\section*{Ammonium chloride haze from two gases: onset and yield}

\textbf{Student.} Ammonia and hydrogen chloride are both in a cooled exhaust line. What decides whether solid ammonium chloride forms, and how much?

\textbf{Lecturer.} Consider a stretch of the line closed by a valve at each end, with fixed volume $V$ and uniform temperature $T$. The reaction is
\begin{equation}
\mathrm{NH_3(g)}+\mathrm{HCl(g)}\rightleftharpoons\mathrm{NH_4Cl(s)} .
\label{eq:reaction}
\end{equation}
I use five premises.
\begin{enumerate}
\item The gases, including any inert carrier gas, form an ideal mixture.
\item The solid is pure and in bulk form. Its volume is set to zero and its surface energy is left out, so its chemical potential $\mu_s$ depends on $T$ alone.
\item Reaction \eqref{eq:reaction} is the sole process that changes the amounts of the two gases. Nothing leaks or adsorbs.
\item No solid is present at the start.
\item The final state is the minimum of the Helmholtz energy $F$ at fixed $T$ and $V$.
\end{enumerate}
``Haze'' means here the solid salt formed, whether it is suspended or lies on the wall.

\textbf{Student.} Which pressures do you call initial? The gas cooled on its way.

\textbf{Lecturer.} Let $a$ and $b$ be the partial pressures that ammonia and hydrogen chloride would have at the final temperature $T$ if none had reacted. If $\xi$ moles of salt form, each gas loses $\xi$ moles. By the ideal gas law each partial pressure then falls by the same amount,
\begin{equation}
x=\frac{\xi RT}{V},\qquad p_{\mathrm N}=a-x,\qquad p_{\mathrm H}=b-x .
\label{eq:balance}
\end{equation}
The subscripts N and H denote ammonia and hydrogen chloride. No solid is present at the start and neither pressure can be negative, so $0\le x\le\min(a,b)$.

\subsection*{The onset}

\textbf{Student.} I would write down the equilibrium constant now. Why bring in $F$?

\textbf{Lecturer.} The equilibrium constant describes gas in contact with solid. Whether there is any solid is the question, and the minimum of $F$ answers it. For an ideal gas,
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},
\label{eq:mu}
\end{equation}
where $p^\circ$ is the standard pressure. At fixed $T$ and $V$, $dF=\sum_i\mu_i\,dn_i$. Forming $d\xi$ moles of salt removes $d\xi$ moles of each gas, hence
\begin{equation}
\frac{dF}{d\xi}=\mu_s-\mu_{\mathrm N}-\mu_{\mathrm H}.
\label{eq:slope1}
\end{equation}
Define the dissociation constant, with the dimension of pressure squared, by
\begin{equation}
K_p(T)=(p^\circ)^2\exp\!\left[-\frac{\Delta G^\circ}{RT}\right],\qquad
\Delta G^\circ=\mu_{\mathrm N}^\circ+\mu_{\mathrm H}^\circ-\mu_s .
\label{eq:K}
\end{equation}
Here $\Delta G^\circ$ belongs to dissociation, the reverse of reaction \eqref{eq:reaction} as read from left to right. Putting \eqref{eq:mu} and \eqref{eq:K} into \eqref{eq:slope1}, and using $d\xi=V\,dx/(RT)$, gives
\begin{equation}
\frac{dF}{dx}=V\ln\frac{K_p}{(a-x)(b-x)} .
\label{eq:slope2}
\end{equation}

\textbf{Student.} And the sign of that slope at $x=0$ settles everything? Could $F$ not rise first and fall later?

\textbf{Lecturer.} As $x$ grows, both factors in the denominator shrink, so the slope rises strictly with $x$. That leaves two cases.

If $ab\le K_p$, the slope is zero or positive at $x=0$ and positive for every larger $x$. The minimum lies at $x=0$, and there is no salt.

If $ab>K_p$, the slope is negative at $x=0$. It tends to $+\infty$ as $x$ approaches $\min(a,b)$. Being continuous and strictly rising, it crosses zero once, and this crossing is the minimum of $F$. Salt is present at equilibrium. The onset condition is therefore
\begin{equation}
ab>K_p(T).
\label{eq:onset}
\end{equation}

\textbf{Student.} Why the product? Solid that evaporates into an empty volume until equilibrium, with some solid left over, gives equal pressures $\sqrt{K_p}$ of each gas, so $2\sqrt{K_p}$ together. Is it not enough that $a+b$ exceeds $2\sqrt{K_p}$?

\textbf{Lecturer.} Try $a=4\sqrt{K_p}$ and $b=\sqrt{K_p}/8$. The sum exceeds $2\sqrt{K_p}$, but the product is $K_p/2$, and no salt forms. The sum condition is necessary, because $a+b\ge2\sqrt{ab}$, but this example shows that it is not sufficient.

\textbf{Student.} Could the gases stay above the threshold for a while without forming salt?

\textbf{Lecturer.} Nothing in the derivation excludes it, because no rate has entered. Condition \eqref{eq:onset} says that forming bulk salt lowers $F$. Premise 5 supplies the statement that the minimum has been reached.

\subsection*{The yield}

\textbf{Student.} Then above onset I set the slope to zero and get a quadratic. It has two roots. Which one do I keep?

\textbf{Lecturer.} Setting \eqref{eq:slope2} to zero gives
\begin{equation}
(a-x)(b-x)=K_p
\quad\Longrightarrow\quad
x^2-(a+b)x+ab-K_p=0 .
\label{eq:quad}
\end{equation}
The discriminant is
\begin{equation}
(a+b)^2-4(ab-K_p)=(a-b)^2+4K_p\equiv s^2,\qquad s>0,
\label{eq:s}
\end{equation}
and the roots are $x_\pm=(a+b\pm s)/2$. Since $K_p>0$, we have $s>|a-b|$. Consequently
\begin{equation}
x_+>\frac{a+b+|a-b|}{2}=\max(a,b),\qquad
x_-<\frac{a+b-|a-b|}{2}=\min(a,b).
\label{eq:roots}
\end{equation}
The root $x_+$ would make both pressures negative, so it is rejected.

\textbf{Student.} You have shown that $x_-$ is not too large. Is it positive?

\textbf{Lecturer.} The product of the roots is $x_+x_-=ab-K_p$. Dividing by $x_+$ gives
\begin{equation}
x_-=\frac{2(ab-K_p)}{a+b+s}.
\label{eq:conj}
\end{equation}
The denominator is positive, so $x_-$ has the sign of $ab-K_p$. It is positive exactly when \eqref{eq:onset} holds. The complete result is
\begin{equation}
x=
\begin{cases}
0, & ab\le K_p,\\[4pt]
\dfrac{a+b-\sqrt{(a-b)^2+4K_p}}{2}, & ab>K_p .
\end{cases}
\label{eq:result}
\end{equation}

\textbf{Student.} Why not use the second line everywhere and let it go negative?

\textbf{Lecturer.} A negative $x$ means that solid dissociates. By premise 4 there is none to dissociate.

\textbf{Student.} How fast does the yield grow just past the threshold?

\textbf{Lecturer.} At fixed $a$ and $b$, differentiate the second line of \eqref{eq:result}:
\begin{equation}
\frac{dx}{dK_p}=-\frac{1}{s}.
\label{eq:sens}
\end{equation}
At onset $K_p=ab$, and \eqref{eq:s} gives $s=a+b$. If $K_p$ drops slightly below $ab$, then to first order $x=(ab-K_p)/(a+b)$. In the opposite limit, $K_p\to0$, $s$ tends to $|a-b|$ and $x$ tends to $\min(a,b)$: the scarcer gas is used up. This suggests the fractional yield
\begin{equation}
y=\frac{x}{\min(a,b)},\qquad 0\le y<1 .
\label{eq:yield}
\end{equation}
The mass of salt per volume of the line follows from \eqref{eq:balance}. With $m$ the mass of one $\mathrm{NH_4Cl}$ formula unit and $k_{\mathrm B}$ the Boltzmann constant,
\begin{equation}
\rho=\frac{m\,x}{k_{\mathrm B}T}.
\label{eq:mass}
\end{equation}

\subsection*{What cooling does}

\textbf{Student.} Cooling at fixed volume lowers $a$ and $b$ too. Does that not work against salt formation?

\textbf{Lecturer.} It does, so compare the two effects. Let the stretch be closed at $T_h$ with unreacted pressures $a_h$ and $b_h$. At fixed volume and amounts,
\begin{equation}
a=a_h\frac{T}{T_h},\qquad b=b_h\frac{T}{T_h}.
\label{eq:scale}
\end{equation}
For $K_p$, the Gibbs--Helmholtz relation $d(\Delta G^\circ/T)/dT=-\Delta H^\circ/T^2$ and definition \eqref{eq:K} give
\begin{equation}
\frac{d\ln K_p}{dT}=\frac{\Delta H^\circ}{RT^2},
\label{eq:vh}
\end{equation}
with $\Delta H^\circ$ the enthalpy of dissociation. Taking $\Delta H^\circ$ as constant and integrating from the final temperature $T_c$,
\begin{equation}
K_p(T)=K_p(T_c)\exp\!\left[\frac{\Delta H^\circ}{R}\left(\frac1{T_c}-\frac1T\right)\right].
\label{eq:KT}
\end{equation}
Onset condition \eqref{eq:onset} becomes $K_p(T)/T^2<a_hb_h/T_h^2$, whose right side is fixed. The left side obeys
\begin{equation}
\frac{d}{dT}\ln\frac{K_p}{T^2}=\frac1T\left(\frac{\Delta H^\circ}{RT}-2\right).
\label{eq:mono}
\end{equation}
If $\Delta H^\circ>2RT$ throughout the range, the left side falls on cooling, and the loss of pressure is outweighed. There is then at most one onset temperature $T_{\mathrm{on}}$, given by
\begin{equation}
K_p(T_{\mathrm{on}})=a_hb_h\left(\frac{T_{\mathrm{on}}}{T_h}\right)^2 .
\label{eq:Ton}
\end{equation}

\subsection*{A closed stretch of exhaust line}

\textbf{Student.} Put numbers in.

\textbf{Lecturer.} The stretch is closed at $T_h=$ 420 K with 40 Pa of ammonia and 20 Pa of hydrogen chloride in nitrogen, then cooled to $T_c=$ 400 K. For the model I assume $K_p(T_c)=$ 100 Pa$^2$ and a constant $\Delta H^\circ=$ 175 kJ/mol. The results below are therefore those of the model.

\textbf{Student.} First show me that the hot line is clear.

\textbf{Lecturer.} Equation \eqref{eq:KT} gives $K_p(T_h)=$ 1225 Pa$^2$. The product $a_hb_h$ is 800 Pa$^2$, which is smaller, so there is no salt at the start. The condition $\Delta H^\circ>2RT$ holds up to $T_h$, and solving \eqref{eq:Ton} numerically gives $T_{\mathrm{on}}=$ 416.3 K.

At $T_c$ the unreacted pressures from \eqref{eq:scale} are $a=$ 38.10 Pa and $b=$ 19.05 Pa. Their product, 725.6 Pa$^2$, exceeds $K_p(T_c)$. From \eqref{eq:s}, $s=$ 27.62 Pa, and \eqref{eq:result} gives
\begin{equation}
x=\frac{a+b-s}{2},
\label{eq:number}
\end{equation}
which is 14.76 Pa.

\textbf{Student.} What is left in the gas, and does it satisfy the equilibrium?

\textbf{Lecturer.} Ammonia remains at 23.33 Pa and hydrogen chloride at 4.286 Pa. Before rounding, their product equals the assumed $K_p(T_c)$, as \eqref{eq:quad} requires.

Hydrogen chloride is the scarcer gas, so $y=x/b$, or 77.5 percent. With $m=$ 53.49 amu, \eqref{eq:mass} gives 0.237 g of salt per cubic metre of the closed line.

The temperature $T$ is varied between $T_c$ and $T_h$ in the plot of the equilibrium yield $y$, with the volume and total amounts fixed by $a_h=$ 40 Pa and $b_h=$ 20 Pa at $T_h=$ 420 K, and with the assumed $K_p(T_c)=$ 100 Pa$^2$ and $\Delta H^\circ=$ 175 kJ/mol. On cooling, the yield stays at zero down to $T_{\mathrm{on}}=$ 416.3 K, then rises steeply at first and more slowly towards 77.5 percent at $T_c=$ 400 K.

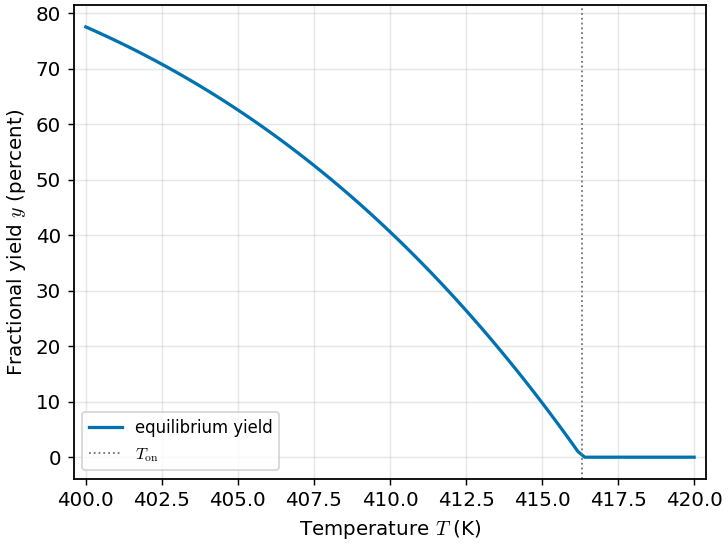

